Velocity overshoot from momentum balance: which law holds where, and how does it scale?

QUESTION

I am modelling electrons that enter the channel of an InGaAs-type transistor at rest and meet a uniform field of 3 × 10⁴ V/cm. I use a constant effective mass, assumed to be 0.05 m_e, and a constant momentum relaxation time, assumed to be 100 fs. Without the pressure gradient, the momentum balance gives me

x = −v_d τ [v/v_d + ln(1 − v/v_d)],  v_d = qEτ/m.

Near the entry this should become v = √(2qEx/m), and far away v = v_d. Where does one law hand over to the other, and what are the leading corrections? How does the answer move if I change the field, the mass, the relaxation time or the position? And why is this called overshoot, if v never exceeds v_d? I care most about x = 20 nm.

ANSWER

In short: the ratio v/v_d depends on one number, s = mx/(qEτ²). For small s the motion is ballistic with a friction correction −2x/(3τ). For large s the velocity approaches v_d exponentially. The two leading laws meet at s = 1/2. Overshoot refers to a second, lower velocity that your formula does not contain.

1. Equation and conventions

Let q > 0 be the elementary charge, E the magnitude of the field, and x the distance from the entry in the direction of the force on the electrons. The mean velocity v(x) in steady state obeys

m v dv/dx = qE − mv/τ,  v(0) = 0.

The premises are one dimension, uniform E, constant m and τ, and no pressure-gradient term. "ln" is the natural logarithm.

2. Dimensional analysis

Divide the equation by m. Charge, field and mass then enter through the acceleration a = qE/m alone. That leaves four quantities, v, x, a and τ, built from two dimensions, length and time. Two independent dimensionless groups remain:

u = v/(aτ) = v/v_d
s = x/(aτ²) = x/ℓ, with ℓ = v_d τ = qEτ²/m.

The equation becomes u du/ds = 1 − u. Separating variables and integrating from u = 0 gives

s = ∫₀ᵘ y dy/(1 − y) = −u − ln(1 − u),

which is your formula. It can be inverted with the principal branch W of the Lambert function:

u = 1 + W(−e^(−1−s)).

Two upper bounds follow at once. For every finite s > 0 we have 0 < u < 1, so v < v_d. Friction also makes v dv/dx smaller than a, so v² < 2ax. The true velocity therefore lies below both limiting laws.

3. Small s: ballistic motion with friction

Define the ballistic velocity v_b = √(2qEx/m) and the ratio w = v_b/v_d, so that s = w²/2. Expanding the logarithm gives

w² = u² + 2u³/3 + u⁴/2 + …

Insert u = w + Aw² + Bw³. The cubic terms require A + 1/3 = 0, so A = −1/3. The quartic terms require A²/2 + A + B + 1/4 = 0, so B = 1/36. Hence

u = w − w²/3 + w³/36 + …

or, with dimensions restored,

v = v_b − 2x/(3τ) + v_b x/(18ℓ) + …

The first correction contains neither the field nor the mass. The reason can be seen by following the flow in time, with dx = v dt. Then dv/dt = a − v/τ integrates to

v = at − x/τ.

Friction removes x/τ from the velocity. But the slower electron also spends longer in the field. Since t/τ = s + u, the small-s expansion is

t = τ(w + w²/6 + …) = √(2mx/(qE)) + x/(3v_d) + …

The extra time returns a · x/(3v_d) = x/(3τ). The net loss is x/τ − x/(3τ) = 2x/(3τ).

4. Large s: drift with an exponential approach

Write δ = 1 − u and ε = e^(−1−s). The solution is equivalent to δ = ε e^δ. Iterating for small ε gives δ = ε + ε² + …, so

v = v_d [1 − e^(−1−s) − e^(−2(1+s)) − …].

To leading order, each further distance ℓ reduces the gap to v_d by a factor e.

The transit time becomes t → x/v_d + τ. In a long channel (s ≫ 1), the start from rest costs one relaxation time.

5. The limits, parameter by parameter

Each row holds the other three parameters fixed.

Parameter | small value | large value
x | v_b − 2x/(3τ) | v_d (1 − e^(−1−s))
E | v_d (1 − e^(−1−s)) | v_b − 2x/(3τ)
τ | v_d (1 − e^(−1−s)) | v_b − 2x/(3τ)
m | v_b − 2x/(3τ) | v_d (1 − e^(−1−s))

Two consequences are easy to miss:

• At small field, the relative correction to v = qEτ/m is −exp[−1 − mx/(qEτ²)]. It vanishes faster than any power of E, so no term in E², E³ and so on corrects the linear law.

• At large field, v/v_b → 1, but the difference v_b − v does not vanish. It tends to 2x/(3τ), because the next term falls as E^(−1/2).

Between the limits, use the local exponent

p = d ln v/d ln x = s(1 − u)/u².

It tends to 1/2 − w/6 for small s and to s e^(−1−s) for large s. Because v = aτ u(s) and s = x/(aτ²), the other exponents follow from the same p:

d ln v/d ln E = 1 − p
d ln v/d ln m = −(1 − p)
d ln v/d ln τ = 1 − 2p.

The last one matters for variability. A small relative change of τ is passed on to v with the factor 1 − 2p, which tends to 0 in the ballistic limit and to 1 in the drift limit.

6. Where the crossover lies

Setting v_b = v_d gives s = 1/2. Solved for each parameter in turn:

x_c = (1/2) qEτ²/m
E_c = 2mx/(qτ²)
τ_c = √(2mx/(qE))
m_c = qEτ²/(2x).

These are four views of one crossover. At that point v = 0.698 v_d, whatever the parameters, and both leading laws are too high by 43 % of the true value.

The width of the crossover depends on the tolerance. Let η be the accepted relative error.

• Ballistic side: v_b/v = 1 + w/3 + …, so an excess η is reached near w = 3η, that is, x ≈ 9η²ℓ/2.

• Drift side: v = (1 − η)v_d is reached at x = ℓ[ln(1/η) − 1 + η].

The first boundary shrinks as η², while the second grows logarithmically as η decreases. Tightening the tolerance widens the region in which neither leading law will do.

7. Numbers for your channel

With your field and the assumed mass and relaxation time, the scales are

v_d = 1.06 nm/fs = 1.06 × 10⁸ cm/s
ℓ = 106 nm
x_c = 52.8 nm.

These are results of the model, not measured properties of an InGaAs alloy. The velocities below are in nm/fs:

x (nm) | s | v_b | v_b − 2x/(3τ) | v | p
5 | 0.0474 | 0.325 | 0.292 | 0.292 | 0.446
20 | 0.190 | 0.650 | 0.516 | 0.524 | 0.387
50 | 0.474 | 1.03 | 0.694 | 0.725 | 0.315
200 | 1.90 | 2.05 | 0.721 | 0.993 | 0.125

At 20 nm the electron has been under way for 68.6 fs. The point lies on the ballistic side of the crossover, yet v_b is too high by 24 %.

If you keep x = 20 nm and vary one other parameter, the crossover sits at

E_c = 1.14 × 10⁴ V/cm
τ_c = 61.6 fs
m_c = 0.132 m_e.

For a tolerance η = 0.1, the ballistic law serves up to 4.12 nm (the leading estimate 9η²ℓ/2 gives 4.75 nm). The drift law serves from 148 nm onward. Your point lies between them, so use the full formula there.

The full velocity stays below both v_b and v_d, which cross at x_c = 52.8 nm. The curves show v against x for a field of 3 × 10⁴ V/cm, a mass of 0.05 m_e and τ = 100 fs, with your point at 20 nm marked. There the full formula is still close to v_b − 2x/(3τ), while farther in it joins v_d (1 − e^(−1−s)).

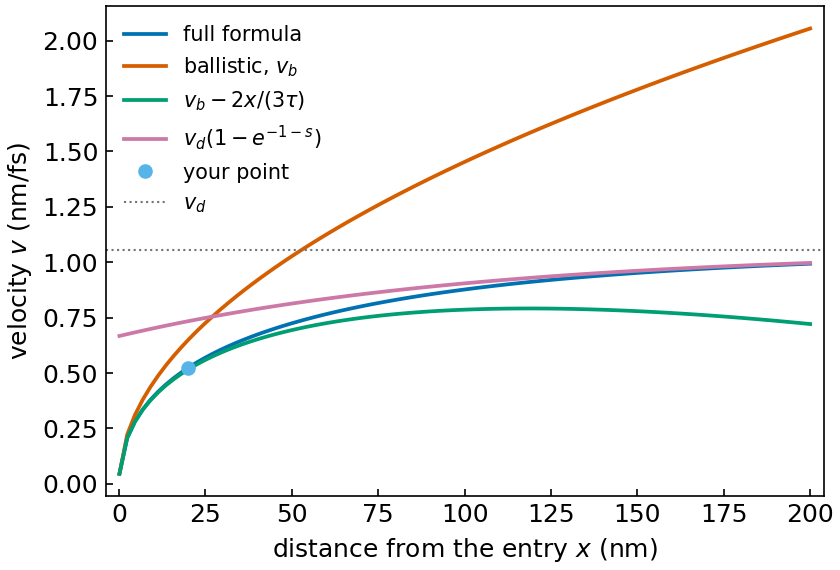

The local exponents at 20 nm are 0.613 for the field, −0.613 for the mass and 0.225 for the relaxation time. To first order, a small relative rise in τ therefore raises v by 0.225 times that relative amount, and a small relative rise in m lowers v by 0.613 times its relative amount.

8. So what overshoots?

With constant τ, v rises monotonically towards v_d and never passes it. Overshoot needs another reference: the stationary velocity v_s of a long channel in the same field, after the electrons have heated up and their momentum time has dropped. The stationary balance qE = m v_s/τ_s gives that shorter time as τ_s = τ v_s/v_d.

Take an assumed v_s = 3 × 10⁷ cm/s, which corresponds to τ_s = 28.4 fs. Suppose further that τ keeps its entry value over the distance considered. With r = v_s/v_d < 1, the velocity passes v_s at

x_s = ℓ[−ln(1 − r) − r].

This distance has its own two limits:

• r → 0: x_s = m v_s²/(2qE) · (1 + 2r/3 + …). To leading order it is the ballistic distance and does not depend on τ.

• r → 1: x_s = ℓ[ln(1/(1 − r)) − 1 + …]. It diverges logarithmically.

If v_s is held fixed while E varies, overshoot in this model requires E > m v_s/(qτ), here 8530 V/cm. Your field exceeds that threshold and gives x_s = 5.30 nm. If τ still has its entry value at 20 nm, the velocity there is 1.75 v_s. That is the overshoot: v is above v_s while still below v_d.

Every row of the table assumes constant τ, so v tends to v_d as x grows. A channel in which τ has fallen to τ_s tends to v_s instead.